\section*{Linear thickness law of coherent magnetoresistance near the zone centre}

A magnetic tunnel junction consists of two ferromagnetic electrodes separated by an insulating barrier of thickness $d$. Its conductance is $G_{\mathrm P}$ for parallel and $G_{\mathrm{AP}}$ for antiparallel magnetisations. This page shows that $G_{\mathrm P}/G_{\mathrm{AP}}$ grows linearly with $d$ for thick barriers under premises P1--P4 below: tunnelling is coherent and proceeds through a single barrier band between identical interfaces, and at zero transverse wavevector the majority coupling to the barrier is nonzero while the minority coupling vanishes quadratically.

\subsection*{Conventions and premises}

The $z$ axis is normal to the layers, and the barrier occupies $0<z<d$. The transverse wavevector is $\mathbf k$, its length is $k$, and the point $\mathbf k=0$ is the zone centre. The labels $\uparrow$ and $\downarrow$ mean majority and minority spin in the electrode concerned. A lower-case $g$ is a conductance per unit area. We write $\mathcal R=G_{\mathrm P}/G_{\mathrm{AP}}=g_{\mathrm P}/g_{\mathrm{AP}}$ and define the tunnel magnetoresistance as $\mathrm{TMR}=\mathcal R-1$.

\textbf{P1. Coherent transport.} Transport is elastic and is treated in linear response at zero temperature. The junction is periodic in the plane, the magnetisations are collinear and there is no spin flip, so $\mathbf k$ and spin are conserved. The Landauer formula then gives
\begin{equation}\label{eq:landauer}
g_{\sigma\sigma'}=\frac{e^2}{h}\int\frac{d^2k}{(2\pi)^2}\,T_{\sigma\sigma'}(\mathbf k),
\end{equation}
where $e$ is the elementary charge, $h$ is Planck's constant and the integral covers the two-dimensional Brillouin zone. Here $T_{\sigma\sigma'}$ is the transmission at the Fermi energy for an electron of type $\sigma$ on the left and $\sigma'$ on the right. Reversing one magnetisation exchanges the two labels in that electrode, so
\begin{equation}\label{eq:channels}
g_{\mathrm P}=g_{\uparrow\uparrow}+g_{\downarrow\downarrow},\qquad
g_{\mathrm{AP}}=g_{\uparrow\downarrow}+g_{\downarrow\uparrow}.
\end{equation}

\textbf{P2. One barrier band.} For each $\mathbf k$ and spin, a single envelope $\psi(z)$ obeys a real wave equation, with at most one propagating channel in each electrode. The barrier has an isotropic effective mass $m$ and a band edge at a height $U$ above the Fermi energy, both independent of spin. Inside it,
\begin{equation}\label{eq:barrier}
\psi''=q^2\psi,\qquad q=\sqrt{\kappa^2+k^2},\qquad \kappa=\frac{\sqrt{2mU}}{\hbar}.
\end{equation}
We call $\kappa$ the decay constant.

\textbf{P3. Identical interfaces.} Each electrode and its interface are described by a complex number $\lambda_\sigma(\mathbf k)$, independent of $d$. It is the logarithmic derivative of the outgoing solution, evaluated on the barrier side of the interface along the direction pointing into the electrode. An outgoing current means $\mathrm{Im}\,\lambda_\sigma\ge0$, and we assume $\mathrm{Re}\,\lambda_\sigma\le0$. The two electrodes have the same $\lambda_\sigma$, which is smooth near the zone centre and unchanged by a quarter turn about $z$.

\textbf{P4. Spin filtering at the zone centre.} At $\mathbf k=0$ the majority spins exchange current with the barrier state and the minority spins do not: $\mathrm{Im}\,\lambda_\uparrow(0)>0$ and $\mathrm{Im}\,\lambda_\downarrow(0)=0$. This zero has the lowest order in $k$ that P3 allows.

\subsection*{Step 1: the transmission factorises}

Fix $\mathbf k$ and the spin, and call the two interface parameters $\lambda_L$ and $\lambda_R$. The current along $z$ is $(\hbar/m)\,\mathrm{Im}(\psi^*\psi')$; we drop the factor $\hbar/m$, which cancels in $T$.

Let $\varphi$ be the outgoing solution of the left electrode, normalised to $\varphi(0)=1$. The direction into that electrode is $-z$, so $\varphi'(0)=-\lambda_L$. Because the wave equation is real, $\varphi^*$ is also a solution. It carries the current $+\mathrm{Im}\,\lambda_L$ and is the incident wave. The scattering state on the left is $\psi=\varphi^*+\rho\varphi$, with reflection amplitude $\rho$. Eliminating $\rho$ between $\psi(0)$ and $\psi'(0)$, and requiring an outgoing wave on the right, gives
\begin{equation}\label{eq:bc}
\psi'(0)+\lambda_L\psi(0)=2i\,\mathrm{Im}\,\lambda_L,\qquad
\psi'(d)=\lambda_R\psi(d).
\end{equation}
The solution of Eq.~\eqref{eq:barrier} that meets the second condition is
\begin{equation}
\psi(z)=\psi(d)\left[\cosh q(z-d)+\frac{\lambda_R}{q}\sinh q(z-d)\right].
\end{equation}
Inserting it in the first condition and writing the hyperbolic functions as exponentials yields
\begin{equation}\label{eq:match}
-\psi(d)\,\frac{e^{qd}}{2q}\left[(q-\lambda_L)(q-\lambda_R)-(q+\lambda_L)(q+\lambda_R)e^{-2qd}\right]=2i\,\mathrm{Im}\,\lambda_L .
\end{equation}
The transmission is the transmitted current $|\psi(d)|^2\,\mathrm{Im}\,\lambda_R$ divided by the incident current $\mathrm{Im}\,\lambda_L$. Taking the squared modulus of Eq.~\eqref{eq:match} and restoring the spin labels, we obtain
\begin{equation}\label{eq:T}
T_{\sigma\sigma'}=\frac{t_\sigma t_{\sigma'}\,e^{-2qd}}{\left|1-r_\sigma r_{\sigma'}e^{-2qd}\right|^2},
\end{equation}
with
\begin{equation}\label{eq:tr}
r_\sigma=\frac{q+\lambda_\sigma}{q-\lambda_\sigma},\qquad
t_\sigma=\frac{4q\,\mathrm{Im}\,\lambda_\sigma}{|q-\lambda_\sigma|^2}=2\,\mathrm{Im}\,r_\sigma .
\end{equation}
The numerator of Eq.~\eqref{eq:T} is the product of two \emph{interface factors} $t$ and a \emph{barrier factor} $e^{-2qd}$. The denominator sums the repeated reflections between the interfaces. If either electrode carries no current, its $t$ vanishes and so does $T$.

Since $|q+\lambda|^2-|q-\lambda|^2=4q\,\mathrm{Re}\,\lambda$, premise P3 implies $|r_\sigma|\le1$, and hence $0\le t_\sigma\le2$. Together with $q\ge\kappa$ this bounds the denominator:
\begin{equation}\label{eq:bound}
(1-\eta)^2\le\left|1-r_\sigma r_{\sigma'}e^{-2qd}\right|^2\le(1+\eta)^2,\qquad \eta=e^{-2\kappa d}.
\end{equation}

\subsection*{Step 2: interface factors near the zone centre}

By P3, $q-\lambda_\sigma$ cannot vanish, so $t_\sigma$ is smooth near $\mathbf k=0$ and has a Taylor expansion there. Two quarter turns send $\mathbf k$ to $-\mathbf k$, which removes all terms of odd order. One quarter turn sends $(k_x,k_y)$ to $(-k_y,k_x)$. This reverses the sign of $k_xk_y$ and exchanges $k_x^2$ with $k_y^2$, so the quadratic term is a multiple of $k^2$. With P4 we therefore have
\begin{equation}\label{eq:taylor}
t_\uparrow=a+a_1k^2+O(k^4),\qquad
t_\downarrow=bk^2+w_4(\mathbf k)+O(k^6),
\end{equation}
where $a>0$ is a pure number and $b>0$ is an area. The term $w_4$ is a homogeneous quartic polynomial, and we write its average over the direction of $\mathbf k$ as $b_1k^4$.

\subsection*{Step 3: the zone-centre model}

Expanding the square root in Eq.~\eqref{eq:barrier} gives $q=\kappa+k^2/(2\kappa)+O(k^4)$. To this order the barrier factor is a Gaussian,
\begin{equation}\label{eq:gauss}
e^{-2qd}\;\to\;e^{-2\kappa d}\,e^{-dk^2/\kappa}=e^{-2\kappa d}\,e^{-k^2/x},\qquad x=\frac{\kappa}{d}.
\end{equation}
Its width in $k$ is $\sqrt x$, which shrinks as the barrier thickens.

We define the \emph{zone-centre model} by four replacements: the barrier factor is that of Eq.~\eqref{eq:gauss}; the interface factors are $t_\uparrow=a$ and $t_\downarrow=bk^2$; the denominator of Eq.~\eqref{eq:T} is set to one; and the integral in Eq.~\eqref{eq:landauer} runs over the whole plane. Step 5 determines what these replacements do to $\mathcal R$ for thick barriers.

The integrands now depend on $\mathbf k$ through $u=k^2$. In polar coordinates the angular integral turns $d^2k/(2\pi)^2$ into $k\,dk/(2\pi)=du/(4\pi)$, and every conductance reduces to a moment
\begin{equation}\label{eq:moments}
\int_0^\infty u^n e^{-u/x}\,du=n!\,x^{n+1}.
\end{equation}
The products $t_\sigma t_{\sigma'}$ are $a^2$, $abu$ and $b^2u^2$, which call for $n=0$, $1$ and $2$. With the abbreviation $g_0=e^2\,e^{-2\kappa d}/(4\pi h)$,
\begin{equation}\label{eq:gs}
g_{\uparrow\uparrow}=g_0a^2x,\qquad
g_{\uparrow\downarrow}=g_{\downarrow\uparrow}=g_0abx^2,\qquad
g_{\downarrow\downarrow}=2g_0b^2x^3 .
\end{equation}

\subsection*{Step 4: the thickness law}

Adding the channels according to Eq.~\eqref{eq:channels} gives
\begin{equation}\label{eq:gP}
g_{\mathrm P}=g_0x\,(a^2+2b^2x^2),\qquad g_{\mathrm{AP}}=2g_0abx^2 .
\end{equation}
Both spins decay with the same $\kappa$, so the exponential in $g_0$ cancels from the ratio:
\begin{equation}\label{eq:main}
\boxed{\;\mathcal R=\frac{a^2+2b^2x^2}{2abx}=\frac{d}{d_0}+\frac{d_0}{2d},\qquad d_0=\frac{2b\kappa}{a}.\;}
\end{equation}

The derivative of this expression with respect to $d$ is $1/d_0-d_0/(2d^2)$. The ratio thus has a minimum of $\sqrt2$ at $d=d_0/\sqrt2$ and rises at all greater thicknesses. The second term, which comes from the minority--minority channel, is a fraction $d_0^2/(2d^2)$ of the first. For $d\gg d_0$ the growth is linear, with slope
\begin{equation}\label{eq:slope}
\frac{1}{d_0}=\frac{a}{2b\kappa}.
\end{equation}

The linear term can be read from Eq.~\eqref{eq:moments}. The mean of $k^2$ under the Gaussian weight is $x$, so the mean minority factor is $bx$. Each of the two antiparallel channels has one factor $bx$ where the majority--majority channel has a factor $a$. Their combined conductance is therefore $2bx/a$ times that of the majority--majority channel, and this fraction falls as $1/d$.

We next vary $\kappa$ at fixed $a$, $b$ and $d$. Since $t_\sigma$ in Eq.~\eqref{eq:tr} contains $q$, holding $a$ and $b$ fixed is an additional assumption about the interfaces. Under it, $d_0$ is proportional to $\kappa$, so a smaller decay constant gives a steeper line. Equation~\eqref{eq:gP} also gives
\begin{equation}\label{eq:dkappa}
\frac{\partial\ln g_{\mathrm P}}{\partial\kappa}=-2d+\frac1\kappa\,\frac{a^2+6b^2x^2}{a^2+2b^2x^2}<-2d+\frac3\kappa .
\end{equation}
Wherever $d>d_0/\sqrt2$ and $\kappa d>3/2$, lowering $\kappa$ therefore raises $\mathcal R$ and lowers the resistance--area product $1/g_{\mathrm P}$.

\subsection*{Step 5: the slope without the four replacements}

We return to Eqs.~\eqref{eq:landauer} and \eqref{eq:T} and let $d\to\infty$ with $\kappa$ and the interfaces fixed. By Eq.~\eqref{eq:bound}, the denominator changes each conductance by a relative amount of order $\eta$, which falls faster than any power of $1/d$.

Because $t_\sigma\le2$, the part of the zone outside a fixed radius $k_0$ contributes at most a constant times $\exp(-2d\sqrt{\kappa^2+k_0^2})$. Relative to $e^{-2\kappa d}$ this too falls faster than any power of $1/d$. Inside that radius the interface factors are smooth. Watson's lemma then allows us to integrate their Taylor series term by term over the whole plane, which yields the asymptotic expansion in $1/d$.

To keep the full dispersion $q(k)$, substitute $s=2d(q-\kappa)$ and put $\epsilon=1/(\kappa d)$. From $u=q^2-\kappa^2$,
\begin{equation}
u=xs\left(1+\frac{\epsilon s}{4}\right),\qquad du=x\left(1+\frac{\epsilon s}{2}\right)ds .
\end{equation}
The moments of Eq.~\eqref{eq:moments} are replaced by
\begin{equation}
\begin{aligned}
\int_0^\infty u^ne^{-2d(q-\kappa)}\,du
&=x^{n+1}\int_0^\infty s^n\left(1+\frac{\epsilon s}{4}\right)^{n}\left(1+\frac{\epsilon s}{2}\right)e^{-s}\,ds\\
&=n!\,x^{n+1}\left[1+\frac{(n+1)(n+2)}{4}\,\epsilon+O(\epsilon^2)\right].
\end{aligned}
\end{equation}
From Eq.~\eqref{eq:taylor}, the direction-averaged products are $t_\uparrow^2=a^2+2aa_1u+O(u^2)$, $t_\uparrow t_\downarrow=abu+(a_1b+ab_1)u^2+O(u^3)$ and $t_\downarrow^2=O(u^2)$. Both $x$ and $\epsilon$ are of order $1/d$, so
\begin{equation}
\begin{aligned}
g_{\mathrm P}&=g_0a^2x\left[1+\frac{\epsilon}{2}+\frac{2a_1}{a}\,x+O(d^{-2})\right],\\
g_{\mathrm{AP}}&=2g_0abx^2\left[1+\frac{3\epsilon}{2}+2\left(\frac{a_1}{a}+\frac{b_1}{b}\right)x+O(d^{-2})\right].
\end{aligned}
\end{equation}
In the quotient $a_1$ cancels at this order, leaving $a/(2bx)$ times $1-\epsilon-2b_1x/b+O(d^{-2})$. Using $\epsilon/x=1/\kappa^2$, we find
\begin{equation}\label{eq:asym}
\mathcal R=\frac{d}{d_0}+C+O(1/d),\qquad C=-\frac{a}{2b\kappa^2}-\frac{ab_1}{b^2}.
\end{equation}

The thick-barrier slope of Eq.~\eqref{eq:slope} thus follows from P1--P4 without the four replacements. The full dispersion and the quartic minority term shift the line by the constant $C$. The term $d_0/(2d)$ in Eq.~\eqref{eq:main} has the same order as the remainder in Eq.~\eqref{eq:asym}, and its coefficient belongs to the zone-centre model.

\subsection*{Numerical illustration: a model junction}

We take a model junction that obeys P1--P4. Its parameters are assumed, so the results describe the model and are not material data. We assume $a=1$, $b=0.1$~nm$^2$ and $\kappa=3$~nm$^{-1}$. This decay constant is smaller than that of a reference barrier, for which we assume $\kappa_{\mathrm{ref}}=4$~nm$^{-1}$ with the same $a$ and $b$. The model junction has $d_0=0.600$~nm and a slope of $1.67$~nm$^{-1}$; the reference has a slope of $1.25$~nm$^{-1}$.

To evaluate Eq.~\eqref{eq:landauer} directly we need the interfaces at all $\mathbf k$. We replace the zone by a disc of assumed radius 10~nm$^{-1}$ and assume
\begin{equation}\label{eq:example}
t_\uparrow=a,\qquad t_\downarrow=a\tanh\frac{bk^2}{a},\qquad r_\sigma=\frac{i\,t_\sigma}{2}.
\end{equation}
These functions correspond to $\lambda_\sigma=q(r_\sigma-1)/(r_\sigma+1)$ and satisfy P3 and P4, since $|r_\sigma|\le a/2\le1$. The series of the hyperbolic tangent has no quadratic term, so $b_1=0$ and $C=-0.556$. The table gives $\mathcal R$ from the zone-centre model, from the shifted line of Eq.~\eqref{eq:asym}, and from numerical integration of Eq.~\eqref{eq:landauer} with Eqs.~\eqref{eq:T} and \eqref{eq:example}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ (nm) & $d/d_0$ & Eq.~\eqref{eq:main} & $d/d_0+C$ & Direct integral\\
\hline
1 & 1.67 & 1.97 & 1.11 & 1.82\\
2 & 3.33 & 3.48 & 2.78 & 3.18\\
3 & 5.00 & 5.10 & 4.44 & 4.72\\
4 & 6.67 & 6.74 & 6.11 & 6.31\\
\hline
\end{tabular}
\end{center}

At each listed thickness the direct integral lies between the shifted line and the zone-centre value. Its distance from the shifted line decreases from 0.71 in the first row to 0.20 in the last.

Compared with the zone-centre model and the shifted line, the direct integral runs between the two and approaches the line as $d$ grows, as the figure shows for $a=1$, $b=0.1$~nm$^2$ and $\kappa=3$~nm$^{-1}$. All three curves tend to the same slope, $1/d_0=1.67$~nm$^{-1}$. The minimum at $d_0/\sqrt2=0.424$~nm appears only in the zone-centre model; the direct integral rises throughout the range shown.

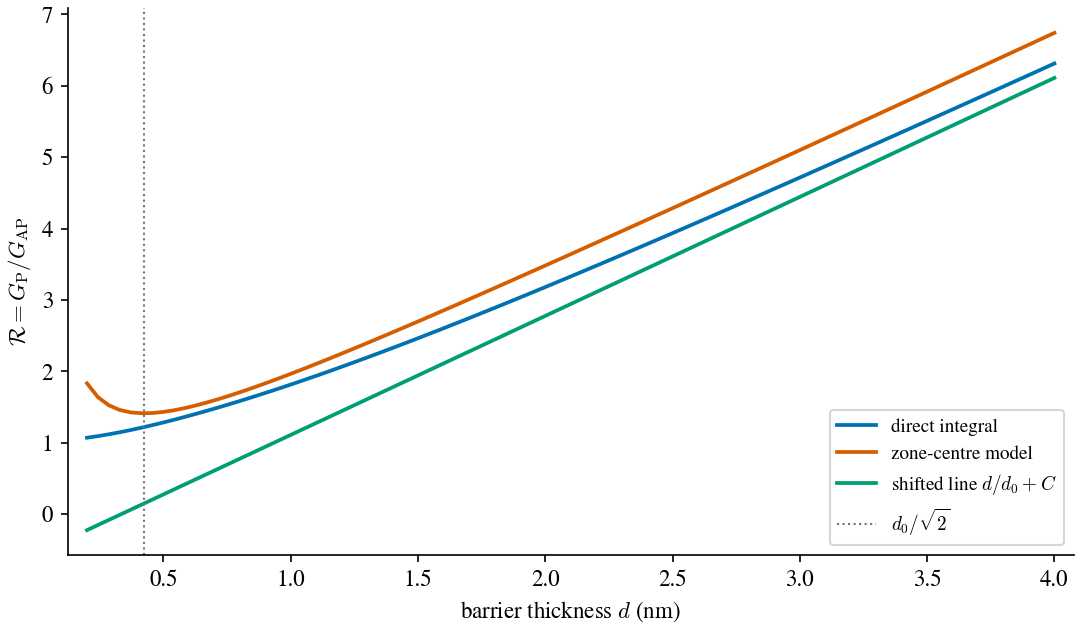

At $d=2$~nm, both conditions stated below Eq.~\eqref{eq:dkappa} hold for all decay constants between $\kappa$ and $\kappa_{\mathrm{ref}}$. The zone-centre model there gives a TMR of 248\,\% for the model junction and 170\,\% for the reference. The parallel resistance--area product of the model junction is $3.37 \times 10^{4}\;\Omega\,\mu\mathrm m^2$, lower than that of the reference by a factor of 39.6.